Dear colleague,

The retention time of the weakest cell in a lognormal array depends on one time scale and two pure numbers, the cell count and the logarithmic spread. A third pure number, the fraction of arrays you allow to fail, turns it into a refresh interval.

## Premises and dimensions

Take $N$ cells, with no repair and no error correction. Cell $i$ loses its bit when a constant leakage current $I_i$ has moved its storage node, of capacitance $C$, through a margin $\Delta V$, so its retention time is $t_i=C\Delta V/I_i$. All cells share $C$ and $\Delta V$. The currents are $I_i=I_{50}e^{sY_i}$, where the $Y_i$ are independent standard normal variables that do not change in time. I take this law to hold throughout the tail, and all logarithms are natural.

The quantities $C$, $\Delta V$ and $I_{50}$ form no dimensionless group and a single time, the median $t_{50}=C\Delta V/I_{50}$. With an arbitrary time unit $t_0$, the log-median is $m=\ln(t_{50}/t_0)$, and the shortest retention time obeys

$$\ln(t_{\min}/t_0)=m-sY,\qquad Y=\max_i Y_i. \tag{1}$$

The law of $Y$ contains $N$ alone. Thus $m$ shifts the distribution of $\ln t_{\min}$, $s$ stretches it, and $N$ sets its shape. If you multiply all currents by a common factor, the distribution of $t_{\min}/t_{50}$ stays the same.

Your gain-cell cache has 256 kbit, with $2^{10}$ cells per kbit, so $N$ = 262144, and its spread is $s$ = 0.9. To attach a time I assume a model cell with $C$ = 1 fF, $\Delta V$ = 0.3 V and $I_{50}$ = 0.3 pA, which gives $t_{50}$ = 1 ms. Absolute times below belong to this model, while ratios of times follow from $N$ and $s$.

Write $\varphi$ for the standard normal density, $\Phi$ for its distribution function and $Q=1-\Phi$ for its upper tail. The mean number of cells that fail before $t=t_{50}e^{-sy}$ is $\Lambda=NQ(y)$. Independence gives

$$P(t_{\min}>t)=\Phi(y)^N=\exp\left(-\Lambda-\frac{\Lambda^2}{2N}-\dots\right). \tag{2}$$

I define the typical minimum $t_*$ as the time at which $\Lambda=1$:

$$t_*=t_{50}e^{-su},\qquad Q(u)=\frac1N. \tag{3}$$

The fraction of arrays that outlast $t_*$ is $(1-1/N)^N$, which tends to $1/e$.

## Large arrays: the position of the minimum

Integration by parts gives $Q(y)=[\varphi(y)/y]\,[1-y^{-2}+O(y^{-4})]$ for large $y$. Introduce

$$a=\sqrt{2\ln N},\qquad L=\ln(2\pi a^2)=\ln\ln N+\ln4\pi.$$

The logarithm of the condition $Q(u)=1/N$ then reads

$$u^2=a^2-L-\ln\frac{u^2}{a^2}-\frac{2}{u^2}+O(u^{-4}).$$

A first iteration gives $u^2\simeq a^2-L$, and a second adds $(L-2)/a^2$. Expanding the square root, we find

$$u=b-\frac{L^2-4L+8}{8a^3}+O\!\left(\frac{L^3}{a^5}\right),\qquad b=a-\frac{L}{2a}. \tag{4}$$

Keeping $b$ gives the large-array law

$$\ln\frac{t_*}{t_0}\simeq m-s\left[a-\frac{\ln\ln N+\ln4\pi}{2a}\right]. \tag{5}$$

The expansion parameter is $L/(2a^2)$, equal to 0.101 for your cache. The successive orders are:

| Value used for $u$ | Depth in standard deviations | $t_{50}/t_*$ | $t_*$ in µs |
|---|---|---|---|
| $a$ | 4.995 | 89.6 | 11.2 |
| $b$ | 4.489 | 56.9 | 17.6 |
| Equation (4) with its $a^{-3}$ term | 4.476 | 56.2 | 17.8 |
| Numerical root of (3) | 4.475 | 56.1 | 17.8 |

Using $a$ alone underestimates $t_*$ by 37 percent, and (5) underestimates it by 1.3 percent.

## Large arrays: the scatter between arrays

Let $H(y)=\varphi(y)/Q(y)=-d\ln Q/dy$, which satisfies $H'=H(H-y)$. Put $h=H(u)$ and $y=u+x/h$. A Taylor expansion about $u$ gives

$$\ln\Lambda=-x-\frac{\varepsilon x^2}{2}+\dots,\qquad \varepsilon=\frac{h-u}{h}. \tag{6}$$

The tail series yields $H(y)=y+1/y+O(y^{-3})$. Hence $\varepsilon\simeq u^{-2}$, the cubic term in (6) is of order $x^3/u^6$, and

$$\frac1h=\frac1a\left[1+\frac{L-2}{2a^2}+\dots\right]. \tag{7}$$

As $N\to\infty$ at fixed $x$, we have $\Lambda\to e^{-x}$, and (2) becomes $\exp(-e^{-x})$. Since $h/a\to1$ and $a(u-b)\to0$, we may replace $u$ by $b$ and $h$ by $a$ in this limit:

$$\ln\frac{t_{\min}}{t_0}\simeq m-sb-\frac sa\,G,\qquad P(G\le x)=\exp(-e^{-x}). \tag{8}$$

The fluctuations of $\ln t_{\min}$ are therefore of Gumbel form with scale $s/a$, and the minus sign puts the long tail on the side of short times. The mode of $G$ is zero, so (5) is the most probable value of $\ln(t_{\min}/t_0)$ in the limit. The median of $G$ is $-\ln\ln2$. Its first three cumulants are Euler's constant $\gamma$, $\pi^2/6$ and $2\zeta(3)$, where $\zeta$ is the Riemann zeta function.

For the leading corrections, invert (6) with $\Lambda=e^{-G}$ to get $x=G-\varepsilon G^2/2+O(\varepsilon^2)$. The cumulants give $\langle G^2\rangle=\gamma^2+\pi^2/6$ and $\mathrm{Cov}(G,G^2)=2\zeta(3)+\gamma\pi^2/3$. The mean and standard deviation of $Y$ follow:

$$\langle Y\rangle\simeq u+\frac1h\left[\gamma-\frac\varepsilon2\left(\gamma^2+\frac{\pi^2}{6}\right)\right],$$

$$\sigma_Y\simeq\frac{\pi}{\sqrt6\,a}\left[1+\frac{L-2}{2a^2}-\left(\gamma+\frac{6\zeta(3)}{\pi^2}\right)\varepsilon\right].$$

Your cache has $h$ = 4.68 and $\varepsilon$ = 0.0439. The limiting scale $s/a$ is 0.180, while the local scale $s/h$ is 0.192. The formula for $\langle Y\rangle$ gives 4.589, and numerical integration over the density $N\varphi\Phi^{N-1}$ gives 4.590.

The two corrections to $\sigma_Y$ have magnitudes 0.061 and 0.057, so they largely cancel at this size. The standard deviation of $\ln t_{\min}$ is 0.231 from (8) and 0.235 by integration. If you infer the Gumbel scale from a standard deviation, you will therefore get a value closer to $s/a$ than to $s/h$.

## Small arrays and the scaling with capacity

For $N=1$, $Y$ is normal with zero mean and unit variance. For $N=2$, write $Y=(Y_1+Y_2)/2+|Y_1-Y_2|/2$. The sum and difference are independent normal variables of variance 2, so $\langle Y\rangle=1/\sqrt\pi$ and $\sigma_Y^2=1-1/\pi$. The second cell thus lowers the geometric mean of $t_{\min}$ by the factor $e^{-s/\sqrt\pi}$ and narrows the distribution of its logarithm.

The table follows the passage to large arrays, with $u$ found from (3) and your value of $s$.

| $N$ | $u$ | $b$ | $a/h$ | $t_{50}/t_*$ |
|---|---|---|---|---|
| $2^2$ | 0.674 | 0.807 | 1.310 | 1.83 |
| $2^4$ | 1.534 | 1.601 | 1.197 | 3.98 |
| $2^{10}$ | 3.097 | 3.123 | 1.104 | 16.2 |
| $2^{18}$ | 4.475 | 4.489 | 1.067 | 56.1 |
| $2^{30}$ | 6.009 | 6.017 | 1.046 | 223 |

I place the crossover to the large-array regime where the error of (5) in $\ln t_*$, namely $s(b-u)$, has fallen to 0.05. This happens near $N$ = 28. The relative error of the scale decays as $\ln\ln N/\ln N$ by (7), and $a/h$ still exceeds unity by 4.6 percent at $N=2^{30}$.

Differentiating (3) gives $du/d\ln N=1/h$, and so

$$\frac{\partial\ln t_*}{\partial\ln N}=-\frac sh,\qquad \frac{\partial\ln t_*}{\partial s}=-u. \tag{9}$$

The local Gumbel scale is also the exponent with which retention falls as capacity grows. Because $h$ grows without bound, $t_*$ tends to zero more slowly than any inverse power of $N$.

Doubling your cache multiplies $t_*$ by 0.877 according to (3), against $2^{-s/h}$ = 0.875 from the local exponent. To restore $t_*$ at the same median you must hold $su$ fixed, which means reducing $s$ by 3.2 percent.

## Small and large spread

At small spread, (3) expands as $t_*/t_{50}=1-su+s^2u^2/2-\dots$, so the relevant small parameter is $su$. The first crossover is $s_1=1/u$, where $t_*$ has fallen below the median by a factor $e$. For your array $s_1$ = 0.223.

The scatter between arrays is governed by a different parameter, $\beta=s/h$. Keeping the linear term of (6) and the first term in the exponent of (2) gives the Weibull law

$$P(t_{\min}>t)\simeq\exp\left[-(t/t_*)^{1/\beta}\right],\qquad \langle t_{\min}^k\rangle\simeq t_*^k\,\Gamma(1+k\beta). \tag{10}$$

Expanding $\ln\Gamma$ gives the relative standard deviation of this law at small $\beta$:

$$\left[\frac{\Gamma(1+2\beta)}{\Gamma(1+\beta)^2}-1\right]^{1/2}=\frac{\pi\beta}{\sqrt6}\left[1-\frac{6\zeta(3)}{\pi^2}\beta+O(\beta^2)\right].$$

The left side equals unity at $\beta=1$. This marks the second crossover, $s_2=h$, where the scatter of $t_{\min}$ is as large as its mean. For your cache the left side is 0.221. The mean of $t_{\min}$ is 16.4 µs from (10) and 16.5 µs by integration over the full density.

To reach larger $s$ without the Gumbel approximation, consider the ratio $w$ of the mean leakage of the weakest cell to the mean leakage of the whole array. The latter is $NI_{50}e^{s^2/2}$. Completing the square in $\varphi(y)e^{sy}$ gives

$$w=\frac{\langle e^{sY}\rangle}{Ne^{s^2/2}}=\int_{-\infty}^{\infty}\varphi(y-s)\,\Phi(y)^{N-1}\,dy. \tag{11}$$

At small $s$, the first form gives $w=[1+s\langle Y\rangle+O(s^2)]/N$, and the cells share the leakage almost equally.

The second form is the probability that one standard normal variable, shifted upward by $s$, exceeds $N-1$ unshifted ones. A given competitor beats it with probability $Q(s/\sqrt2)$. Two given competitors both beat it with probability at most $Q(s\sqrt{2/3})$, because their average must then beat it. This bound decays faster with $s$, so inclusion and exclusion give

$$w\simeq1-(N-1)\,Q(s/\sqrt2)\qquad(s\to\infty,\ N\text{ fixed}).$$

In this regime a single cell carries almost all the mean leakage. For large $N$ the maximum of the competitors is narrow compared with the unit width of the shifted variable, so $w$ passes one half near $s=\langle Y\rangle$. At your $N$, (11) gives $w$ = 0.501 there. Both $\langle Y\rangle$ and $h$ are asymptotic to $a$, so this change coincides with the second crossover at leading order.

Your spread lies between $s_1$ = 0.223 and $s_2$ = 4.68. The typical weakest cell is 56.1 times shorter-lived than the median cell, yet its share of the mean leakage is just $w$ = 1.6 × 10⁻⁴. The intermediate regime widens with capacity, since $s_2/s_1=hu\simeq2\ln N$.

## Small and large failure fraction

Let $t_\delta$ be the refresh interval at which a fraction $\delta$ of arrays contains a failing cell. By (2), $t_\delta=t_{50}e^{-sy_\delta}$ with

$$Q(y_\delta)=1-(1-\delta)^{1/N}\equiv\frac1{N_{\rm eff}}. \tag{12}$$

This is (3) for an array of $N_{\rm eff}$ cells. For small $\delta$,

$$N_{\rm eff}=\frac N\delta\left[1-\left(1-\frac1N\right)\frac\delta2+O(\delta^2)\right],$$

so dividing the allowed failure fraction by ten costs as much retention as multiplying the capacity by ten, to leading order in $\delta$.

The Weibull law (10) gives instead $t_\delta\simeq t_*[-\ln(1-\delta)]^\beta$, which is $t_*\delta^\beta(1+\beta\delta/2+\dots)$ at small $\delta$. The sign of its error follows from $H(y)>y$, which makes $H'$ positive and $\ln\Lambda$ concave. The curve $\ln\Lambda$ then lies below its tangent, so $\delta\le\Lambda\le e^{-x}$, and the power law $\delta\simeq(t/t_*)^{1/\beta}$ overstates the failure fraction.

The overstatement reaches a factor of about $e$ when the quadratic term of (6) reaches unity, at $x_c=\sqrt{2/\varepsilon}$. For your cache $x_c$ = 6.75, where the power law predicts $\delta$ = 0.0012.

A further crossover follows from the leading form $y_\delta\simeq\sqrt{2\ln N+2\ln(1/\delta)}$. For $1/N\ll\delta\ll1$ it is approximately linear in $\ln(1/\delta)$, as the Gumbel law requires. Once $\ln(1/\delta)$ exceeds $\ln N$, it turns toward square-root growth. The change lies near $\delta=1/N$, here 3.8 × 10⁻⁶.

At the opposite end, $\delta\to1$, the count $\Lambda$ becomes large. The second term in the exponent of (2) reaches unity at $\Lambda=\sqrt{2N}$, here 724. The Poisson form $1-\delta\simeq e^{-\Lambda}$ keeps a small relative error while $\Lambda$ stays well below that value.

Compared with the numerical root of (12), the Gumbel limit (8) and the Weibull law (10) give refresh intervals that fall increasingly short as $\delta$ decreases, while (5) evaluated at $N_{\rm eff}$ follows the root closely. The plot shows all four against $\delta$ for the model cell, with $N$ = 262144, $s$ = 0.9 and $t_{50}$ = 1 ms. On logarithmic axes the two limiting laws become straight lines at small $\delta$, with slopes $s/a$ and $s/h$, and the root bends away above them.

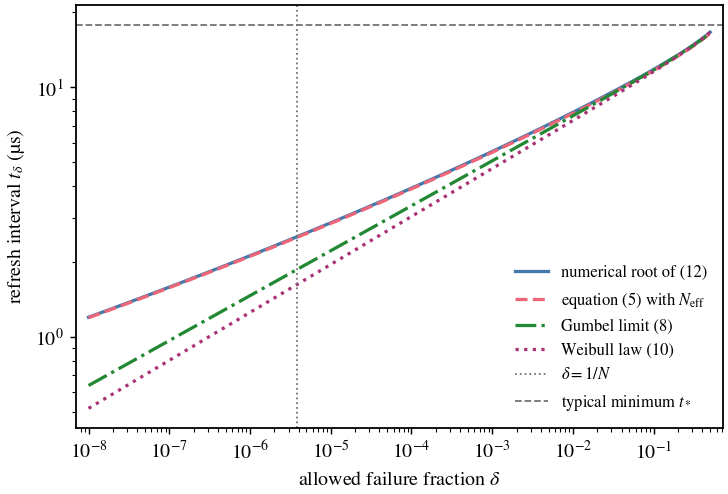

For the model cell, the refresh intervals in µs are:

| $\delta$ | Numerical root of (12) | Gumbel limit (8) | Equation (5) with $N_{\rm eff}$ |
|---|---|---|---|
| 0.5 | 16.6 | 16.5 | 16.4 |
| 0.01 | 7.93 | 7.68 | 7.86 |
| 10⁻⁴ | 3.94 | 3.35 | 3.91 |
| 10⁻⁶ | 2.11 | 1.46 | 2.10 |

The Gumbel limit gives too short an interval in every row, by 31 percent in the last. Equation (5) evaluated at $N_{\rm eff}$ stays within 2 percent of the root in all four. If you allow a fraction 10⁻⁴ of your caches to fail, the refresh interval must be shorter than the median retention time by a factor of 254, and shorter than the typical minimum by a factor of 4.52.